The Turnbull mobility of a grain boundary

A grain boundary separates two crystals of one element, grain 1 and grain 2, which have the same volume per atom Ω. The temperature T is uniform, k is Boltzmann's constant, and G is the free energy at fixed temperature and fixed external constraints. The normal velocity v of the boundary is counted positive when grain 2 grows at the expense of grain 1. The driving pressure is the free energy released per unit volume gained by grain 2,

P = −dG/dV₂,   (1)

and the mobility M is the limit of v/P as P tends to zero.

The films considered are columnar: their boundaries stand perpendicular to the film plane and run through the whole thickness L. All boundaries have the same free energy γ per unit area. The top and bottom faces of the film are flat, and their free energies do not depend on grain orientation.

Problem 1. The driving pressure

(a) Find the change of G when one atom passes from grain 1 to grain 2.
(b) Grain 1 is a circular cylinder of radius R embedded in grain 2, and its bulk free energy per unit volume is lower than that of grain 2 by Δg. Find P.
(c) Find P for Δg = 0 on a boundary whose trace in the film plane has the local curvature κ, counted positive where grain 1 is convex.

Solution. (a) The transfer increases V₂ by Ω, so by (1) it changes G by −PΩ. The ratio of this energy to the thermal energy will be written

x = PΩ/(kT).   (2)

(b) Up to a constant, G = 2πRLγ − πR²LΔg. A change dR of the radius gives dG = 2πL(γ − RΔg) dR and dV₂ = −2πRL dR. The thickness cancels in the quotient, and

P = γ/R − Δg.   (3)

The boundary energy drives the enclosed grain to shrink, and a positive Δg drives it to grow.

(c) Let an element of length ds advance into grain 1 by a small distance dz. Its length changes by −κ ds dz, so G changes by −γLκ ds dz, while grain 2 gains the volume L ds dz. Hence

P = γκ,   (4)

which agrees with (3) for a circle, where κ = 1/R.

Problem 2. The velocity from thermally activated jumps

Adopt the following model. On each side of the boundary lies a layer of thickness b, holding b/Ω atoms per unit area. Each of these atoms can jump a distance b across the boundary and join the other grain. The jumps are independent, and the layers are renewed as the boundary moves, so that their populations stay constant. An atom facing a free-energy barrier B, large compared with kT, jumps at the rate ν exp(−B/kT). The attempt frequency ν refers to one direction of crossing and is the same on both sides.

At P = 0 the barrier is Q in both directions. A pressure P lowers the top of the barrier, measured from the state in grain 1, by βPΩ, where β is a constant between 0 and 1. Find v as a function of P.

Solution. Take the free energy of the state with the atom in grain 1 as zero. The top of the barrier lies at Q − βPΩ, and by Problem 1 the state with the atom in grain 2 lies at −PΩ. The forward barrier, from 1 to 2, is therefore Q − βPΩ, and the backward barrier is Q + (1 − β)PΩ. With the unbiased rate

Γ = ν exp(−Q/kT),   (5)

the forward and backward rates are

Γ₊ = Γ exp(βx),   Γ₋ = Γ exp[−(1 − β)x].

Their ratio is Γ₊/Γ₋ = exp(x) for every β, which is the condition of detailed balance for two states that differ in free energy by PΩ.

The net number of atoms passing to grain 2 per unit area and time is J = (b/Ω)(Γ₊ − Γ₋). Each brings the volume Ω with it, so the boundary advances at v = ΩJ = b(Γ₊ − Γ₋), or

v = bΓ {exp(βx) − exp[−(1 − β)x]}.   (6)

The velocity has the sign of P. The free energy released per unit area and time, Pv, is therefore positive for either direction of motion. For a symmetric barrier, β = 1/2, equation (6) becomes v = 2bΓ sinh(x/2).

Problem 3. The linear law and its error

(a) Expand (6) for small x and find M.
(b) For x > 0, bound the relative error of the law v = MP without knowing β.
(c) Find the largest x at which v stays within 1% of MP, first for unknown β and then for β = 1/2.

Solution. (a) In the expansion of the two exponentials the constant terms cancel. The linear terms add to βx + (1 − β)x = x, the quadratic terms give (2β − 1)x²/2, and the cubic terms give [β³ + (1 − β)³]x³/6. Thus

v = bΓx [1 + (β − 1/2)x + (1 − 3β + 3β²)x²/6 + …].   (7)

Inserting (2) and (5) in the leading term gives v = MP, with the Turnbull mobility

M = bνΩ exp(−Q/kT)/(kT).   (8)

The parameter β has dropped out: to first order the net rate depends on the difference of the two barriers, which is PΩ however it is shared between them. The unit of M is that of velocity divided by pressure, m/(Pa s) = m⁴/(J s). The law v = MP with the mobility (8) rests on the jump model of Problem 2 and on the condition |P|Ω ≪ kT.

(b) Let f = v/(MP). Since MP = bΓx, equation (6) can be written as

f = ∫ exp(xu) du,   with u running from β − 1 to β.

Its derivative with respect to β is exp(βx) − exp[(β − 1)x], which is positive for x > 0. The extreme values therefore belong to β = 0 and β = 1:

[1 − exp(−x)]/x ≤ f ≤ [exp(x) − 1]/x.

The lower limit falls short of 1 by the integral of 1 − exp(−xu) over 0 ≤ u ≤ 1. The upper limit exceeds 1 by the integral of exp(xu) − 1 over the same interval. The second integrand is the larger, because exp(xu) + exp(−xu) ≥ 2. For every β, then,

|f − 1| ≤ δ(x),   δ(x) = [exp(x) − 1]/x − 1 = x/2 + x²/6 + …   (9)

All coefficients of this series are positive, so δ increases with x.

(c) Setting δ(x) equal to 1% and solving numerically gives x = 0.0199. For β = 1/2 the first correction in (7) vanishes, and f = sinh(x/2)/(x/2) = 1 + x²/24 + …. The same tolerance is then reached at x = 0.489.

The plot below shows the relative error |f − 1| of the linear law against x on logarithmic axes, for β = 0, 1/2 and 1, with the tolerance of 1% and the two limits on x marked. At small x the errors for β = 0 and β = 1 both grow as x/2, and the curve for β = 1 is the bound δ(x). The error for the symmetric barrier grows only as x²/24, so it stays within the tolerance up to a pressure about 25 times as large.

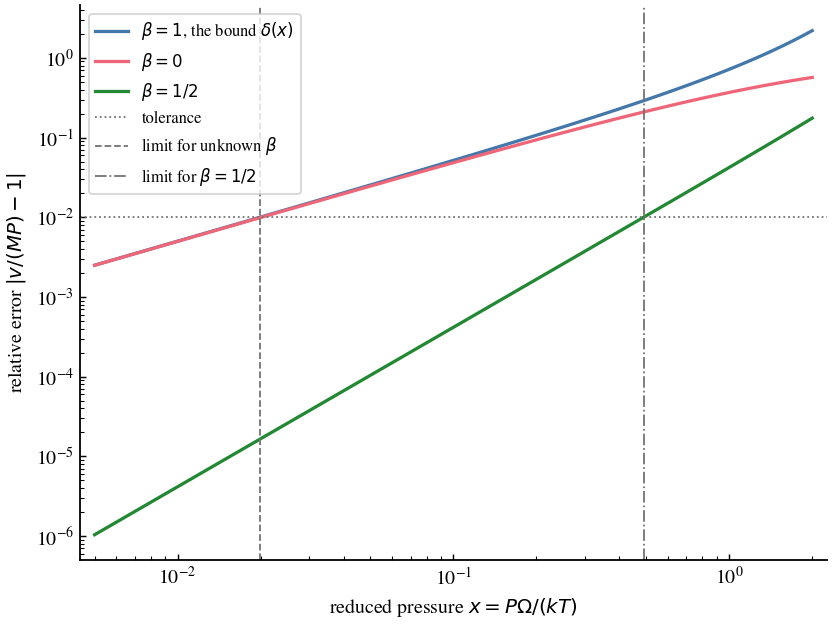

Problem 4. Mobility and diffusion

Set P = 0.
(a) Some atoms carry a label that does not affect their jumps. Their numbers per unit volume in the two layers are c₁ and c₂. Find the flux of labelled atoms, identify the cross-boundary diffusivity D_b, and express M through it.
(b) A flat patch of boundary has the area A, and all its atoms jump at the rate Γ. Find the mean square displacement of its mean position after a time t.

Solution. (a) Per unit area the layers contain bc₁ and bc₂ labelled atoms, each of which crosses at the rate Γ. The net flux from 1 to 2 is

j = bΓ(c₁ − c₂) = −b²Γ (c₂ − c₁)/b.

The layers are a distance b apart, so (c₂ − c₁)/b is the concentration gradient. Comparison with Fick's law gives

D_b = b²Γ = b²ν exp(−Q/kT).   (10)

No numerical factor appears, because Γ was defined as the rate for one direction of crossing. The diffusivity D_b describes jumps across the boundary; jumps along it do not enter the definition. Substituting ν exp(−Q/kT) = D_b/b² in (8) gives

M = D_b Ω/(b kT).   (11)

An atom releases the free energy PΩ over the distance b, so the mean force on it is F = PΩ/b. With (11) the linear law reads v = (D_b/kT)F, which is the Nernst–Einstein relation between drift and diffusion.

(b) The patch has N = Ab/Ω atoms on each side. One transfer changes V₂ by ±Ω and so shifts the mean position by ±Ω/A. The numbers of forward and backward jumps in the time t are independent Poisson variables, each with mean and variance NΓt. Their difference has zero mean and variance 2NΓt. The displacement Δz of the mean position thus obeys

⟨Δz²⟩ = 2NΓt (Ω/A)² = 2bΓΩt/A = 2(MkT/A) t.   (12)

The patch performs a random walk with the diffusion coefficient MkT/A. The same M therefore governs the drift under a pressure and the fluctuations without one.

Problem 5. The temperature dependence

Write the barrier as Q = H − TS, with an activation enthalpy H and an activation entropy S. Take H, S, b, ν and Ω to be independent of temperature. Find the apparent activation energy E = −d(ln M)/d(1/kT) and the ratio of the mobilities at two temperatures.

Solution. Equation (8) becomes

M = bνΩ exp(S/k) (1/kT) exp(−H/kT).

With y = 1/kT this is ln M = constant + ln y − Hy. Differentiation gives

E = H − kT.   (13)

The term −kT comes from the factor 1/kT in (8). The product MT is free of that factor, so ln(MT) is a linear function of 1/kT with the slope −H, as is ln D_b. The entropy multiplies the prefactor by exp(S/k) and leaves the slope unchanged. For two temperatures T and T′,

M(T′)/M(T) = (T/T′) exp[−H(1/kT′ − 1/kT)].   (14)

Problem 6. Grains moving under their own curvature

Take Δg = 0 and constant T.
(a) Find R(t) for a cylindrical grain of initial radius R₀ in the linear law, and the time in which the radius halves.
(b) Bound the error that the linear law makes in this time.
(c) Find the rate of change of the area A of a grain with n sides. All boundaries have the same mobility M. Three boundaries meet at each corner, and the corners move freely so that the boundary tensions stay balanced.

Solution. (a) The enclosed grain is grain 1, so dR/dt = −v = −Mγ/R. Multiplying by 2R and integrating gives

R² = R₀² − 2Mγt.   (15)

The radius reaches R₀/2 at the time

t_lin = 3R₀²/(8Mγ).   (16)

(b) For this grain x = ℓ/R, where

ℓ = γΩ/(kT).   (17)

The condition x ≪ 1 for (15) is thus R ≫ ℓ. With the full law (6), the halving time is

t_full = ∫ dR/v,   with R running from R₀/2 to R₀ and x = ℓ/R.   (18)

The linear law has the velocity v/f in place of v, so t_lin = ∫ f dR/v over the same interval. The ratio t_lin/t_full is therefore a mean of f with the positive weight 1/v. The largest x on the interval is 2ℓ/R₀, and (9) gives

|t_lin/t_full − 1| ≤ δ(2ℓ/R₀).   (19)

(c) Take the n-sided grain as grain 1, and let |κ|ℓ ≪ 1 on all its sides. By (4) each element moves inward at v = Mγκ, so

dA/dt = −Mγ ∫ κ ds,

where the integral runs over the sides. Three equal tensions balance when they meet at angles of 2π/3. The tangent to the perimeter therefore turns by π/3 at each corner. In one circuit of the grain it turns by 2π in all, which leaves ∫ κ ds = 2π − nπ/3 for the sides. The result is the von Neumann–Mullins law,

dA/dt = (π/3) Mγ (n − 6).   (20)

Grains with fewer than six sides lose area, and grains with more than six gain it, at a rate independent of their size. For n = 0 the law gives dA/dt = −2πMγ, in agreement with (15).

Problem 7. A pressure that selects texture

A film of a cubic crystal with the elastic constants C₁₁, C₁₂ and C₄₄ is held by its substrate at an equal biaxial strain ε. Its top face is free of traction. Model each grain as uniformly strained, with the same in-plane strain ε before and after a boundary has passed. Find the elastic energy density of grains with [001] and with [111] along the film normal. Then find the radius above which a cylindrical (001) grain grows in a (111) matrix.

Solution. In the cube axes, with tensor strain components, the energy density is

w = (C₁₁/2)(ε₁₁² + ε₂₂² + ε₃₃²) + C₁₂(ε₁₁ε₂₂ + ε₂₂ε₃₃ + ε₃₃ε₁₁) + 2C₄₄(ε₁₂² + ε₂₃² + ε₃₁²).

The film normal is a fourfold or a threefold axis, and this symmetry excludes shear between the normal and the plane. The strain is then an isotropic part ε plus an extra strain η along the normal.

For [001] the diagonal components are ε, ε and ε + η, and the others vanish. For [111] each diagonal component is ε + η/3 and each off-diagonal component is η/3. With K = C₁₁ + 2C₁₂, both cases take the form

w = (3/2)Kε² + Kεη + (1/2)Cη²,

where C = C₁₁ for [001] and C = (K + 4C₄₄)/3 for [111]. The normal stress vanishes when ∂w/∂η = 0, that is, at η = −Kε/C. Then w = Yε², with the biaxial modulus Y = (K/2)(3 − K/C). The two orientations give

Y₀₀₁ = K(C₁₁ − C₁₂)/C₁₁,   Y₁₁₁ = 6KC₄₄/(K + 4C₄₄).   (21)

The modulus Y increases with C, and the value of C for [111] exceeds that for [001] by (2/3)(2C₄₄ − C₁₁ + C₁₂). When 2C₄₄ > C₁₁ − C₁₂, the (001) grain therefore has the lower energy density, by

Δg = (Y₁₁₁ − Y₀₀₁) ε²,   (22)

for tension and compression alike. Take this grain as grain 1. Equation (3) and the linear law give

dR/dt = M(Δg − γ/R),

so the grain grows if its radius exceeds

R* = γ/Δg.   (23)

The mobility sets the rate of the motion, but it does not enter R*. A flat boundary between the two orientations moves into the (111) grain at the speed MΔg.

Problem 8. A polycrystalline silicon gate film at 1000 °C

A columnar polycrystalline Si gate film is annealed at 1000 °C for 60 s. Describe it by a model with these assumed parameters, the same for all boundaries: Ω = 0.02 nm³, b = 0.25 nm, γ = 0.5 J/m², and Q = 3.0 eV with S = 0, so that H = Q. Assume also that ν equals the Debye frequency kθ/h, where h is Planck's constant and θ = 645 K is the compiled Debye temperature of Si (Råsander 2015).

The compiled elastic constants of Si are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018). They and θ are listed without a temperature, and the model uses them unchanged at the annealing temperature. The results below rest on these assumptions and belong to the model film.

(a) Find D_b and M.
(b) For an unstrained cylindrical grain with R₀ = 25 nm, find the initial velocity, the halving time and the radius after the anneal, and check the linear law.
(c) Find the change of area of a five-sided and of a seven-sided grain during the anneal.
(d) For an assumed biaxial strain ε = 0.2%, compare the elastic driving pressure with that of curvature.
(e) Find how long an anneal at 900 °C must last to produce the same change, and how sensitive M is to Q.

Solution. (a) The absolute temperature is T = 1273.15 K, so kT = 0.1097 eV and Q/kT = 27.3. The attempt frequency is ν = 1.34 × 10¹³ s⁻¹, and the Boltzmann factor is exp(−Q/kT) = 1.33 × 10⁻¹². Equations (5), (10) and (11) give in turn

Γ = 17.9 s⁻¹,
D_b = 1.12 × 10⁻¹⁸ m²/s,
M = 5.09 × 10⁻¹⁸ m⁴/(J s).

(b) The initial pressure is P = γ/R₀ = 20 MPa, which releases PΩ = 2.50 meV per transferred atom. The length (17) is ℓ = 0.569 nm, so x = ℓ/R₀ = 0.0228. The linear law gives

v = MP = 0.102 nm/s,

and by (9) the full law differs from this by at most 1.15%, whatever the value of β. The net rate of transfer per atom of the layer is v/b = 0.407 s⁻¹, the fraction x of the unbiased rate Γ.

Equation (16) gives the halving time t_lin = 92.1 s. Numerical integration of (18) gives t_full = 93.5 s for β = 0, 92.1 s for β = 1/2, and 90.7 s for β = 1. All three satisfy (19), whose right-hand side is 2.31% here.

The anneal is shorter than the halving time, so x stays below 2ℓ/R₀ and the same bound holds for the velocity throughout. By (15) the radius at the end of the anneal is 17.9 nm.

(c) The coefficient in (20) is (π/3)Mγ = 2.67 nm²/s. Provided that they keep their numbers of sides and that |κ|ℓ ≪ 1, a five-sided grain loses 160 nm² during the anneal and a seven-sided grain gains the same area.

(d) The compiled constants satisfy 2C₄₄ > C₁₁ − C₁₂, so strain favours the (001) grains. Equation (21) gives Y₀₀₁ = 180 GPa and Y₁₁₁ = 229 GPa, and (22) gives Δg = 0.195 MPa. This is about a hundredth of the curvature pressure in (b).

Under Δg alone, the mean position of a flat boundary advances by 0.0596 nm during the anneal. The critical radius (23) is R* = 2.56 μm. Since R₀ is smaller than R*, a cylindrical (001) grain of radius R₀ in a (111) matrix shrinks in spite of its lower elastic energy.

(e) By (13) the apparent activation energy at 1000 °C is E = 2.89 eV. By (14) the mobility at 900 °C is smaller by the factor 0.105. Equations (15) and (20) contain the mobility and the time through the product Mt. At unchanged γ, the same changes of radius and area therefore take 569 s at the lower temperature.

By (8), raising Q by kT ln 10 = 0.253 eV divides the mobility at 1000 °C by ten and multiplies the halving time by ten. For the assumed barrier of 3.0 eV, the boundaries of the model gate film at 1000 °C have the mobility

M = bνΩ exp(−Q/kT)/(kT) = D_b Ω/(b kT) = 5.09 × 10⁻¹⁸ m⁴/(J s).